\paragraph{The frame and the fields.}
Like nuclear spins with $\gamma>0$ sit in a static field $B_0$ along $z$ and a transverse field of amplitude $B_1$ that rotates at angular frequency $\omega$ in the sense of their precession. With $\Delta=B_0-\omega/\gamma$, the rotating-frame Hamiltonian is
\begin{equation}
H=-\Delta\hat M_z-B_1\hat M_x+H_D',
\end{equation}
where $\hat{\mathbf M}=\hbar\gamma\mathbf I$ is the total moment and $H_D'$ the secular dipolar coupling. Define $C=\mathrm{Tr}\,\hat M_z^2/\mathrm{Tr}\,1$, the local field by $B_L'^2=\mathrm{Tr}\,H_D'^2/\mathrm{Tr}\,\hat M_z^2$, and $M_0=C\beta_LB_0$, with $\beta_L=1/(k_BT_L)$ for the lattice. We take $B_0\gg B_1,B_L',|\Delta|$ and keep the density matrix linear in inverse temperatures. The lattice is taken to relax $M_z$ to $M_0$ in a time $T_1$, $M_x$ to zero in $T_{1x}$, and $E_D=\langle H_D'\rangle$ to zero in $T_{1D}=T_1/\alpha$.

\paragraph{Where the single temperature enters.}
Motion under $H$ conserves $\langle H\rangle$, so in the steady state the three lattice terms balance:
\begin{equation}
-\Delta\,\frac{M_0-M_z}{T_1}+\frac{B_1M_x}{T_{1x}}-\frac{E_D}{T_{1D}}=0.
\end{equation}
This is one equation for three unknowns. The assumption $\rho\propto1-\beta H$ closes it through $M_z=C\beta\Delta$, $M_x=C\beta B_1$ and $E_D=-C\beta B_L'^2$, giving Redfield's result
\begin{equation}\label{eq:redfield}
\frac{\beta_R}{\beta_L}=\frac{B_0\Delta}{\Delta^2+(T_1/T_{1x})B_1^2+\alpha B_L'^2},\qquad
M_x^R=C\beta_RB_1 .
\end{equation}
The assumption also sets $M_y=0$. Yet the torque on $M_z$ is $-\gamma B_1M_y$, so holding $M_z$ away from $M_0$ requires a departure from one temperature.

\paragraph{Dropping the assumption.}
Give the Zeeman energy its own temperature by writing the slowly varying part of the density matrix as
\begin{equation}
\rho\propto1-\beta H+m\hat M_z/C,\qquad M_z=C\beta\Delta+m .
\end{equation}
Now $\beta$ is the inverse dipolar temperature and $m$ an excess moment. We take $B_1\ll B_L'$ and $(T_1/T_{1x})B_1^2\ll\alpha B_L'^2$, and accordingly omit the energy $-B_1M_x$ from the balance and the $B_1^2$ term from (\ref{eq:redfield}). We also take the free-induction decay $G(t)$, with $G(0)=1$, to be fast compared with the lattice relaxation and with changes of $m$ and $\beta$.

The term $\beta H$ commutes with $H$ and keeps its transverse moment $C\beta B_1$. The excess is tipped towards $y$ at the rate $\gamma B_1m$; each tipped portion then precesses at $\gamma\Delta$ and decays as $G$. Summing the portions gives
\begin{equation}\label{eq:response}
M_x=C\beta B_1+\gamma B_1mS,\qquad M_y=\gamma B_1mA,\qquad
A+iS=\int_0^\infty G(t)\,e^{i\gamma\Delta t}\,dt .
\end{equation}
The torque therefore removes $M_z$ at the rate $Wm$, with $W=\gamma^2B_1^2A$. The Zeeman energy gains $\Delta Wm$ per unit time at the expense of $E_D$. Adding the lattice yields Provotorov's equations,
\begin{equation}
\frac{dM_z}{dt}=-Wm+\frac{M_0-M_z}{T_1},\qquad
CB_L'^2\frac{d\beta}{dt}=\Delta Wm-\frac{CB_L'^2\beta}{T_{1D}} .
\end{equation}

\paragraph{The first correction.}
In the steady state the second equation gives $C\beta=WT_1\Delta\,m/(\alpha B_L'^2)$. The first then gives
\begin{equation}
m=\frac{\epsilon M_0}{1+\epsilon},\qquad
\beta=\frac{\beta_R}{1+\epsilon},\qquad
\epsilon=\frac{1}{WT_1}\,\frac{\alpha B_L'^2}{\Delta^2+\alpha B_L'^2}.
\end{equation}
One temperature is the limit $\epsilon\to0$. Let $M_x^u=\gamma B_1M_0S$ and $M_y^u=\gamma B_1M_0A$ be the unsaturated signals. Equation (\ref{eq:response}) becomes
\begin{equation}
M_x=\frac{M_x^R+\epsilon M_x^u}{1+\epsilon},\qquad
M_y=\frac{\epsilon M_y^u}{1+\epsilon}.
\end{equation}
The absorption thus first appears at order $\epsilon$, while the dispersion is a weighted mean of the Redfield and unsaturated curves. With $r=M_x^u/M_x^R$, its relative correction is
\begin{equation}\label{eq:delta}
\delta=\frac{M_x}{M_x^R}-1=\frac{\epsilon\,(r-1)}{1+\epsilon}=\epsilon\,(r-1)+O(\epsilon^2).
\end{equation}

\paragraph{The correction needs a line shape.}
Assume $G=\exp(-\sigma^2t^2/2)$. Its second moment is fixed by the local field. Since $H_D'$ is a rank-two tensor commuting with $I_z$, we have $[I_x,[I_x,H_D']]+[I_y,[I_y,H_D']]=6H_D'$. Multiply by $H_D'$ and take the trace; the two terms are equal by axial symmetry, so
\begin{equation}
\sigma^2=\frac{\mathrm{Tr}\,\bigl(H_D'[I_x,[I_x,H_D']]\bigr)}{\hbar^2\,\mathrm{Tr}\,I_x^2}=3\gamma^2B_L'^2 .
\end{equation}
Put $\xi=\Delta/(\sqrt6\,B_L')$ and let $F(\xi)=e^{-\xi^2}\int_0^\xi e^{y^2}dy$ be Dawson's integral. Then $A=\sqrt{\pi/2}\,e^{-\xi^2}/\sigma$ and $S=\sqrt2\,F(\xi)/\sigma$, whence
\begin{equation}
\epsilon=\frac{\alpha\,e^{\xi^2}}{s_0(6\xi^2+\alpha)},\qquad
r=\frac{(6\xi^2+\alpha)F(\xi)}{3\xi},\qquad
s_0=\sqrt{\frac{\pi}{6}}\,\frac{\gamma B_1^2T_1}{B_L'} .
\end{equation}
Here $s_0$ is $WT_1$ at the line centre. There $r\to\alpha/3$, so the central slope of the dispersion changes by $\delta=-(1-\alpha/3)/(1+s_0)$.

\paragraph{Its size for $\alpha=2$.}
Take a model metal line standing for $^{27}$Al in aluminium, with assumed parameters $\gamma=$ 7 × 10⁷ s$^{-1}$T$^{-1}$, $B_L'=$ 0.2 mT, $T_1=T_{1x}=$ 0.5 s and $\alpha=$ 2. The numbers that follow belong to this model. At $B_1=$ 0.01 mT we find $s_0=$ 12.7. The decay time $1/\sigma=$ 0.0412 ms is far below both $T_{1D}$ and the central value $1/W=$ 39.5 ms, as the premises require. Equation (\ref{eq:delta}) gives:

\begin{center}
\begin{tabular}{lccc}
$\Delta/B_L'$ & $\epsilon$ & $\epsilon(r-1)$ in \% & $\delta$ in \% \\
\hline
$\to0$ & 0.0790 & −2.63 & −2.44 \\
$\sqrt2$ (peak of $M_x^R$) & 0.0551 & 0.403 & 0.381 \\
$4$ & 0.126 & 5.50 & 4.89 \\
\end{tabular}
\end{center}

The omitted $B_1^2$ term is at most 0.125\% of the denominator in (\ref{eq:redfield}), less than each $|\delta|$ listed. The correction changes sign at $\Delta=$ 1.25\,$B_L'$, near the peak. At the peak, $\beta$ lies 5.22\% below $\beta_R$, over ten times the relative change in $M_x$. In the wings $W$ falls as a Gaussian: $\epsilon$ reaches 1 at $\Delta=$ 5.68\,$B_L'$, where $\beta$ is half of $\beta_R$.

The dispersion lies below Redfield's value near the centre and above it beyond $\Delta=$ 1.25\,$B_L'$, as the plot of $\delta$ against $\Delta/B_L'$ shows for the Gaussian line with $\alpha=$ 2 and $s_0=$ 12.7. The first-order term $\epsilon(r-1)$ follows $\delta$ closely through the peak of $M_x^R$ but overshoots in the wings, and is twice $\delta$ where $\epsilon=1$.

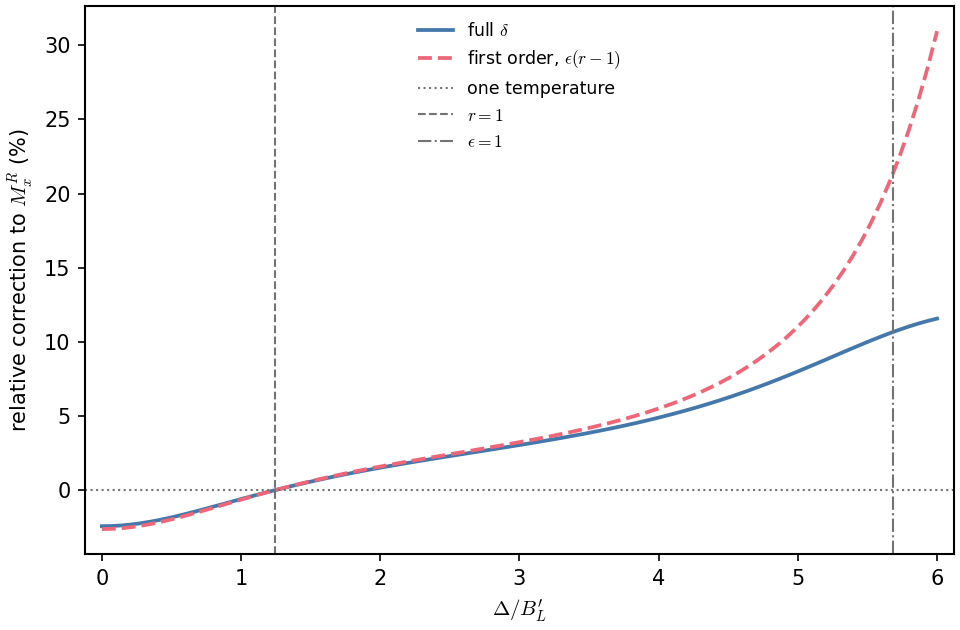

\paragraph{Why the dispersion saturates later.}
At the centre, $M_y/B_1$ is halved when $s_0=1$, at $B_1=$ 0.00281 mT. As $s_0$ passes from small to large values, the central slope of $M_x/B_1$ rises by the factor $3/\alpha=3/2$ to its Redfield value. By (\ref{eq:redfield}), halving that value takes $B_1=B_L'\sqrt{\alpha T_{1x}/T_1}=$ 0.283 mT, a field 101 times larger.